Inferring the crystal field and spin–orbit coupling of Cr³⁺ in MgO

An optical energy and a magnetic resonance field together fix two parameters of a d shell: the splitting Δ = 10Dq between the t2g and eg orbitals, and the one-electron spin–orbit constant ζ. This exercise infers both for a Cr³⁺ ion on a Mg site, then finds how strongly spin–orbit coupling mixes t2g with eg.

1. Data and task

The readings below were made for this exercise and rounded as data are. The ± values are standard deviations, and the errors of the two readings are independent.

• Vertical excitation energy from the ground quartet ⁴A2 to ⁴T2: E = 2.01 ± 0.02 eV
• Microwave frequency, taken as free of error: ν = 9.500 GHz
• Resonance field: B = 342.8 ± 0.1 mT

Find Δ, ζ and their errors. Then find the energy by which mixing lowers the t2g quartet of a single d electron.

2. Model and conventions

The site has full octahedral symmetry, the d orbitals are pure, and the Coulomb interaction within the d shell is spherical. Angular momenta l and s are in units of ħ. With the t2g energy as zero, one electron has the Hamiltonian

h = Δ P + ζ l·s,

where P projects onto eg and ζ > 0. The ion has three d electrons. Its ground state has one electron in each t2g orbital with parallel spins, so S = 3/2.

The magnetic energy is μB B·(L + gs S), with μB > 0. The spin factor is gs = 2 + α/π = 2.0023, the free-electron value to first order in the fine-structure constant α.

3. One electron: how t2g and eg mix

Within t2g, the matrices of l are minus those of an l = 1 shell. Hence l·s equals −1/2 on a quartet, Γ8, and +1 on a doublet, Γ7. Within eg all matrix elements of l vanish, so the eg quartet, also Γ8, has no first-order shift.

Γ7 occurs once in the d shell. It has no partner to mix with and stays at +ζ. The two Γ8 quartets mix through

[ −ζ/2   v ]
[   v    Δ ]

To find v, set Δ = 0. The levels are then those of j = 5/2 and j = 3/2, with energies ζ and −3ζ/2, and each contains one Γ8. The determinant gives −v² = −3ζ²/2. With phases chosen to make v positive, v = √(3/2) ζ.

The Γ8 energies at any Δ are therefore

E± = ½ { Δ − ζ/2 ± √[(Δ + ζ/2)² + 6ζ²] }.

The lower quartet moves down from −ζ/2 by

D = ½ { √[(Δ + ζ/2)² + 6ζ²] − (Δ + ζ/2) }.

To leading order in ζ/Δ, this is D ≈ 3ζ²/(2Δ).

4. Three electrons: what the readings measure

Optical energy. The states ⁴A2 and ⁴T2 each occur once among the d³ quartets, and both belong to the free-ion term ⁴F. They share the same Coulomb energy. The excitation moves one electron from t2g to eg, so E = Δ. First-order spin–orbit coupling leaves the centroid of ⁴T2 in place, and E denotes that centroid.

Resonance field. In the quartet states the three spins are parallel, so each s acts as S/3. The spin–orbit energy becomes λ L·S with λ = ζ/3. Doublet states do not enter the g shift at first order in ζ, because the orbital magnetic term conserves S.

Take B along z. The terms that contain L are

V = (μB B + λSz) Lz + λ(Sx Lx + Sy Ly).

Acting on ⁴A2, Lz turns the xy orbital into 2i times x²−y², up to a sign. It also exchanges xz and yz, but those orbitals are already occupied by electrons of the same spin. Thus ⟨Lz²⟩ = 4. Cubic symmetry gives the same value for x and y and makes the cross products vanish. Every state reached lies in ⁴T2, at energy Δ.

The second-order energy is

−(4/Δ) [ (μB B + λSz)² + λ²(Sx² + Sy²) ].

Its part linear in both B and Sz is −8λ μB B Sz/Δ. Adding the spin term gives

g = gs − 8λ/Δ = gs − 8ζ/(3Δ),

valid to first order in ζ/Δ. Neighbouring Zeeman levels are spaced by gμB B, so resonance occurs at hν = gμB B.

The same formula g = gs − 8λ/Δ holds for a d⁸ ion with two parallel-spin holes in eg. Holes reverse the sign of the spin–orbit term, and each hole carries half of S, so λ = −ζ/2 and g lies above gs.

5. Inversion

Define the g shift x = gs − g. The two parameters follow directly:

Δ = E
ζ = (3/8) E x, with x = gs − hν/(μB B)

The readings give g = 1.9800 and x = 0.0223. The results are

Δ = 2.01 eV
ζ = 16.8 meV

Replacing gs by 2 would lower the inferred ζ by 1.8 meV. This is larger than the standard deviation of ζ found next, so the α/π term must be kept.

The pure-orbital premise also matters. If the t2g–eg elements of l in the magnetic term are multiplied by a factor k, the g shift is multiplied by k. The same data then determine the product kζ, with ζ the constant in the t2g–eg spin–orbit coupling.

6. How the errors carry through

Differentiate the formula for ζ. Since g varies as 1/B, a small change dB changes x by g dB/B. Therefore

dζ/ζ = dE/E + (g/x) dB/B.

For independent errors,

(σζ/ζ)² = (σE/E)² + [(g/x) σB/B]².

The factor g/x is 88.8. It amplifies the relative field error because x is a small difference between two nearly equal numbers. The contributions to σζ/ζ are

• optical energy: 1.0 %
• magnetic field: 2.6 %

Combined in quadrature, they give σζ = 0.5 meV. The error of Δ is σE = 0.02 eV.

The field contributes more. The two contributions would be equal at a field error of

σB = B (x/g)(σE/E) = 0.038 mT.

The plot below shows the relative error of ζ and its two contributions against the field error σB, with E, B, ν and σE = 0.02 eV held fixed. To the left of the crossing the optical energy dominates, and the total levels off at its contribution. To the right the total approaches the magnetic-field line, and the given readings lie on this side.

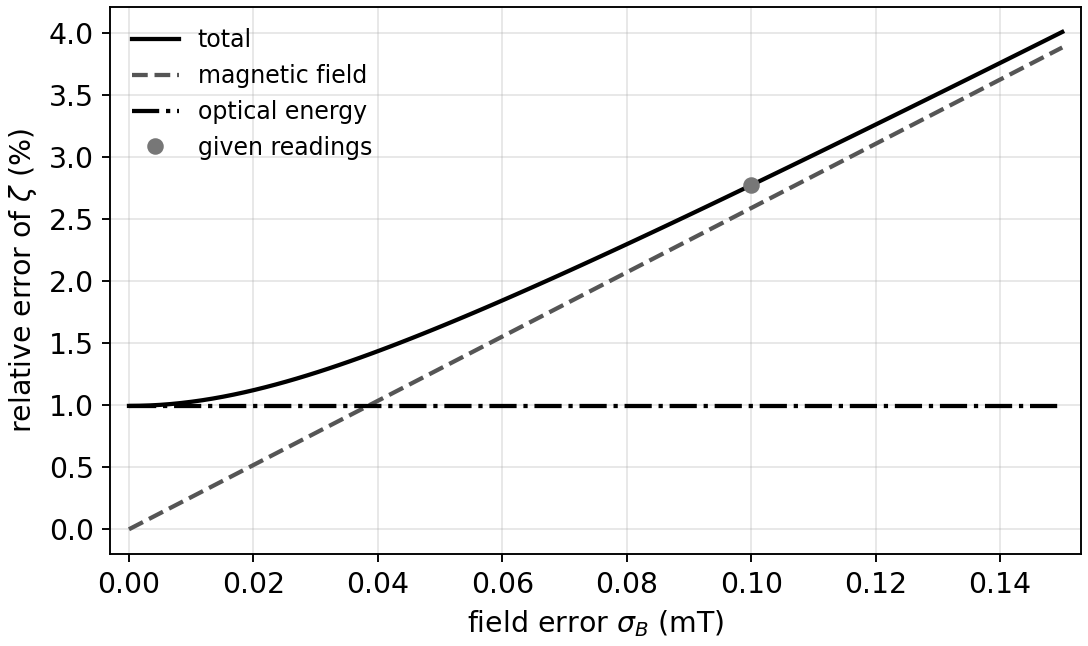

7. The mixing energy and its error

With the inferred parameters, the levels of one d electron are

• lower Γ8: -8.61 meV
• Γ7: 16.80 meV
• upper Γ8: 2010.2 meV

The lower quartet is pushed down by D = 0.210 meV. The leading formula 3ζ²/(2Δ) gives 0.211 meV. The difference is smaller than the error derived below, so the leading formula suffices for the error estimate.

The errors of ζ and Δ are correlated, because both parameters contain E. Return to the independent readings by inserting ζ = 3Ex/8:

D ≈ 27 E x²/128.

It follows that

(σD/D)² = (σE/E)² + [2(g/x) σB/B]²,

which gives σD = 0.011 meV. Treating ζ and Δ as independent would replace the first term by 5(σE/E)² and overstate the error, giving 0.012 meV.

8. Answer

Δ = 2.01 ± 0.02 eV
ζ = 16.8 ± 0.5 meV
D = 0.21 ± 0.01 meV

To reduce the error of ζ with these readings, improve the field measurement first: even a perfect optical energy would leave a relative error of 2.6 %.